## Appendix: Limits and scaling in the determination of the electron mass and $\alpha$ from bound-electron $g$ factors

### Premises and scales

Take $\hbar=c=1$, an electron of mass $m$ and charge $-e$, and a spinless nucleus of charge $Ze$ and rms radius $r_N$, treated as a static source. A uniform magnetic field $B$ splits the levels to first order. The dimensionless $g$ factor then depends on three numbers,

$$\alpha,\qquad x=Z\alpha,\qquad \rho=mr_N,$$

which measure radiative corrections, binding and nuclear size. With several electrons, $\alpha/x=1/Z$ compares their repulsion with the nuclear attraction.

The model keeps the Dirac value to all orders in $x<1$, the free-electron Schwinger term $\alpha/\pi$, and the leading term in $\rho$. Derivatives with respect to $\alpha$ are taken at fixed $Z$ and $\rho=0$. All numbers below belong to this model.

### Mass from a frequency ratio

An ion of charge $ke$ and mass $M$ has Larmor frequency $\omega_L=geB/2m$ and cyclotron frequency $\omega_c=keB/M$, so $\Gamma=\omega_L/\omega_c$ is independent of $B$. Let $E_b>0$ be the energy needed to remove $k$ electrons from the atom of mass $M_{\rm at}$, with $k=Z-1$ for an H-like ion. Then $M=M_{\rm at}-km+E_b$ and

$$m=\frac{gM}{2k\Gamma}=\frac{M_{\rm at}+E_b}{k\,(1+2\Gamma/g)}.\tag{1}$$

At fixed $M_{\rm at}$, $E_b$ and $\Gamma$, an error in $\alpha$ reaches $m$ through the calculated $g$:

$$\frac{\delta m}{m}=\frac{S}{1+g/2\Gamma}\,\frac{\delta\alpha}{\alpha},\qquad S=\frac{\alpha}{g}\frac{\partial g}{\partial\alpha}.\tag{2}$$

For H-like $^{28}$Si with $M$ taken as 28 amu, the correction $g/2\Gamma=km/M$ is 2.55 × 10⁻⁴. Conversely, if $m/M$ is known, a measured $g$ gives $\delta\alpha/\alpha=(\delta g/g)/S$. Small $|S|$ therefore suits a determination of $m$, and large $|S|$ one of $\alpha$.

### Binding: the parameter $x$

For an $s$ state of energy $E$ in a central potential $V$, the radial Dirac functions, normalised by $\int(G^2+F^2)\,dr=1$, obey

$$G'-\frac Gr=(E+m-V)F,\qquad F'+\frac Fr=-(E-m-V)G.$$

The first-order Zeeman shift gives $g_D=-\tfrac83m\int rGF\,dr$. Multiplying the two equations by $rG$ and $rF$, adding and integrating by parts yields $2m\int rGF\,dr=-\tfrac12-\int(G^2-F^2)\,dr$. By the Hellmann–Feynman theorem the last integral is $\partial E/\partial m$ at fixed $V$, so

$$g_D=\frac23\left(1+2\frac{\partial E}{\partial m}\right).\tag{3}$$

For $V=-x/r$, dimensional analysis requires $E\propto m$. With $\gamma=\sqrt{1-x^2}$ and $N=\sqrt{2+2\gamma}$, the Dirac–Coulomb levels are $E_{1s}=\gamma m$ and $E_{2s}=Nm/2$. Hence

$$g_{1s}=\frac23(1+2\gamma)+\frac\alpha\pi=2+\frac\alpha\pi-\frac23x^2-\frac16x^4+O(x^6),$$

$$g_{2s}=\frac23(1+N)+\frac\alpha\pi=2+\frac\alpha\pi-\frac16x^2-\frac5{96}x^4+O(x^6).$$

The ground-state slope is

$$\frac{\partial g_{1s}}{\partial\alpha}=\frac1\pi-\frac{4Z^2\alpha}{3\gamma}=\frac1\pi\left(1-\frac{Z^2}{\gamma Z_0^2}\right),\qquad Z_0=\sqrt{\frac{3}{4\pi\alpha}}.\tag{4}$$

It has three regimes.

- For $Z\ll Z_0$ the Schwinger term dominates, and $S\simeq(\alpha/2\pi)(1-Z^2/Z_0^2)$.
- For $Z_0\ll Z\ll1/\alpha$ binding dominates and $S\simeq-\tfrac23x^2$. The binding part of the slope carries the correction factor $1/\gamma\simeq1+x^2/2$.
- In the formal limit $x\to1$, $\gamma\simeq\sqrt{2(1-x)}$ and the slope diverges as $-4Z/3\gamma$.

The slope vanishes where $Z^2=\gamma Z_0^2$, that is at $Z_*=Z_0[1-3\alpha/16\pi+O(\alpha^2)]$, which equals 5.72. The two corrections to $g_{1s}$ themselves cancel at the larger charge $Z\simeq\sqrt2\,Z_0$, or 8.09, because one is linear and the other quadratic in $\alpha$.

| $Z$ | $g_{1s}$ at $\rho=0$ | $\partial g_{1s}/\partial\alpha$ | $S$ |
|---|---|---|---|
| 2 | 2.0022 | 0.279 | 0.00102 |
| 6 | 2.0010 | −0.0323 | −1.18 × 10⁻⁴ |
| 14 | 1.9953 | −1.60 | −0.00585 |
| 82 | 1.7373 | −81.3 | −0.342 |

Carbon has the smallest slope of any integer $Z$, so it fixes $m$ with the least dependence on $\alpha$. By Eq. (1), $m$ cancels from the ratio of two $g$ factors when the ion mass ratio is known. The silicon-to-carbon ratio gives $\alpha$ with its relative error magnified by $1/|S_{\rm Si}-S_{\rm C}|$, a factor of 175.

### Nuclear size: the parameter $\rho$

As $\rho\to0$ at fixed $x$, $E$ and $m$ drop out of the radial equations at $r\sim r_N$. There every $s$ state has the same shape, scaled by the amplitude $A$ of its point-nucleus solution $G\simeq Ar^\gamma$. The potential changes by an amount of order $x/r_N$ over a length $r_N$, so

$$\delta E=CA^2r_N^{2\gamma},$$

where $C$ depends on $x$ and the charge profile but not on the state. With $\Gamma_E$ denoting Euler's gamma function, the normalised Dirac–Coulomb solutions have

$$A_{1s}^2=\frac{(1+\gamma)(2xm)^{2\gamma+1}}{2\,\Gamma_E(2\gamma+1)},\qquad A_{2s}^2=\frac{N(N-1)(N+2)}{8\,\Gamma_E(2\gamma+1)}\left(\frac{2xm}{N}\right)^{2\gamma+1}.$$

Since $\delta E\propto m^{2\gamma+1}$, Eq. (3) gives $\delta g=\tfrac43(2\gamma+1)\,\delta E/m$, and therefore

$$\delta g_{1s}=K(x)\,x^2(2x\rho)^{2\gamma}.\tag{5}$$

The nonrelativistic shift $\delta E=\tfrac23x^4m^3r_N^2$ fixes $K(0)=\tfrac23$, the value used for the numbers here.

For small $x$, $(2x\rho)^{2\gamma}\simeq(2x\rho)^2e^{L}$ with $L=x^2\ln(1/2x\rho)$. The $r_N^2$ law thus requires $L\ll1$. For silicon with an assumed radius of 3 fm, $x$ is 0.102, $\rho$ is 0.00777, $L$ is 0.067 and $\delta g_{1s}$ is 1.9 × 10⁻⁸. At the same $\rho$, $L$ reaches 1 near $Z$ = 61.

An error in the radius shifts the inferred $\alpha$ by

$$\left|\frac{\delta\alpha}{\alpha}\right|=\frac{2\gamma\,\delta g_{1s}}{\alpha\,|\partial g_{1s}/\partial\alpha|}\left|\frac{\delta r_N}{r_N}\right|.\tag{6}$$

The prefactor tends to $4x^2\rho^2$ for $Z\gg Z_0$ and $L\ll1$, so raising $Z$ increases both $|S|$ and the radius error. For the silicon model, a relative radius error of 0.001 gives $|\delta\alpha/\alpha|$ = 3.2 × 10⁻⁹.

### The weighted difference and the parameter $1/Z$

For independent electrons the closed $1s^2$ shell carries no moment, and the Li-like ion has $g_{\rm Li}=g_{2s}$. The size shift then cancels from $W=g_{\rm Li}-\Xi g_{1s}$ if the weight $\Xi$ equals

$$\Xi_0=\frac{A_{2s}^2}{A_{1s}^2}=\frac{(N-1)(N+2)}{2N^{2\gamma+2}}=2^{-2\gamma-1}\left[1+\frac3{16}x^2+O(x^4)\right].\tag{7}$$

This weight tends to $1/8$ as $x\to0$ and formally to $2^{-3/2}$ as $x\to1$.

Electron repulsion corrects binding effects at relative order $1/Z$. Represent it by adding $ax^2/Z$ to $g_{\rm Li}$ and multiplying the $2s$ size shift by $1-b/Z$, with assumed model parameters $a$ = 0.4 and $b$ = 3. The cancelling weight becomes $\Xi=\Xi_0(1-b/Z)$.

The same number $\Xi$ multiplies the measured and the calculated $g_{1s}$, so it is held fixed in differentiating:

$$\frac{\partial W}{\partial\alpha}=\frac{1-\Xi}{\pi}-\frac{Z^2\alpha}{3\gamma}\left(\frac2N-4\Xi\right)+2aZ\alpha.\tag{8}$$

For $x\ll1$ this reduces to

$$\frac{\partial W}{\partial\alpha}\simeq\frac{7+b/Z}{8\pi}-\frac{Z^2\alpha}{6}\left(1+\frac{b-12a}{Z}\right).$$

For $a=b=0$, the difference retains $7/8$ of the Schwinger slope but $1/8$ of the binding slope in Eq. (4). The zero of the slope therefore moves up by a factor $\sqrt7$. Including the $1/Z$ terms, it lies at

$$Z_W=\sqrt7\,Z_0+6a-\frac37b+O(\alpha^{1/2}).\tag{9}$$

### Numbers for silicon

The table uses Eqs. (7) and (8), with $Z_W$ found as the root of Eq. (8). The quantity $W/(\alpha\,\partial W/\partial\alpha)$ converts a relative error common to both $g$ factors, such as that of $m$, into a relative error of $\alpha$.

| Quantity | $a=b=0$ | Assumed $a$, $b$ |
|---|---|---|
| $\Xi$ | 0.1262 | 0.0991 |
| $W$ | 1.749 | 1.803 |
| $\partial W/\partial\alpha$ | 0.0401 | 0.0786 |
| $W/(\alpha\,\partial W/\partial\alpha)$ | 6000 | 3100 |
| $Z_W$ | 15.1 | 16.2 |
| $\eta_*$, Eq. (10) | 0.20 | 0.50 |

In both cases silicon lies a little below $Z_W$, and the slope of $W$ is more than ten times smaller in magnitude than that of $g_{1s}$. Because of this near cancellation, the assumed $1/Z$ terms about double the slope.

Weighting moves the zero of the slope from near carbon to just above silicon, as the plot of the magnitudes of Eqs. (4) and (8) shows, with $Z$ treated as continuous and $\rho=0$. Each dip marks a change of sign from positive to negative: at $Z_*$ = 5.72 for $g_{1s}$, and for $W$ at $Z_W$ = 15.1 with $a=b=0$ or at 16.2 with $a$ = 0.4 and $b$ = 3. Silicon lies on the flank of the dips of $W$, where this small shift of $Z_W$ changes the slope markedly.

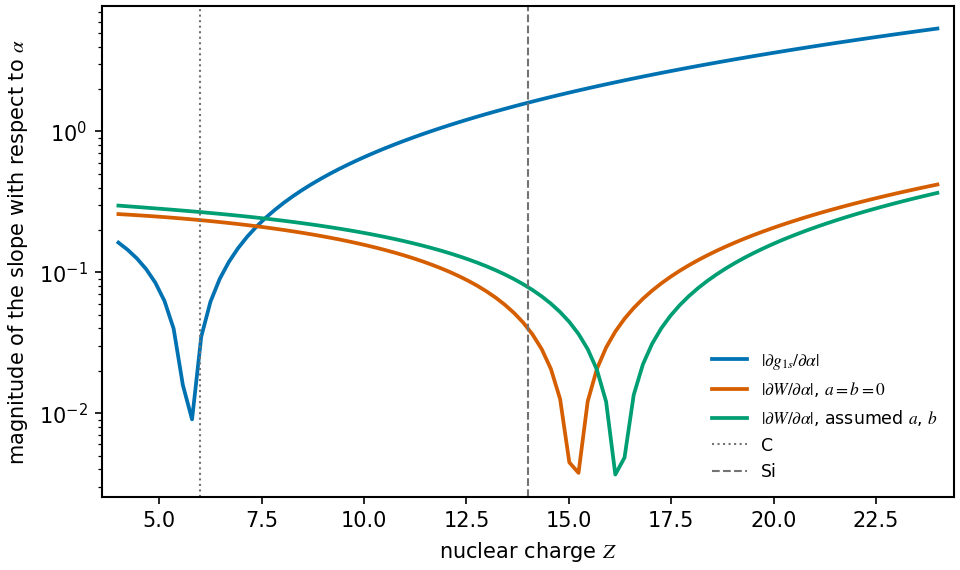

If the weight is misjudged as $\Xi(1+\eta)$, the difference retains a size shift $-\eta\,\Xi\,\delta g_{1s}$ and its slope changes by $-\eta\,\Xi\,\partial g_{1s}/\partial\alpha$. The radius error of Eq. (6) is then multiplied by

$$\left|\frac{\eta}{\eta+\eta_*}\right|,\qquad \eta_*=-\frac{\partial W/\partial\alpha}{\Xi\;\partial g_{1s}/\partial\alpha}.\tag{10}$$

This factor is $|\eta/\eta_*|$ for $|\eta|\ll\eta_*$ and tends to 1 for $|\eta|\gg\eta_*$, where the benefit of weighting is lost.

A weighted difference thus fixes $\alpha$ free of the leading size shift provided that $Z$ differs from $Z_W$. When the $W$ of a second element $Z'$ is subtracted, with $a=b=0$ and $x\ll1$ for both, the Schwinger terms drop out and leave the slope $-(Z^2-Z'^2)\alpha/6$. For silicon minus carbon, Eq. (8) with $a=b=0$ gives −0.195, which is 4.9 times the magnitude for silicon alone at $a=b=0$.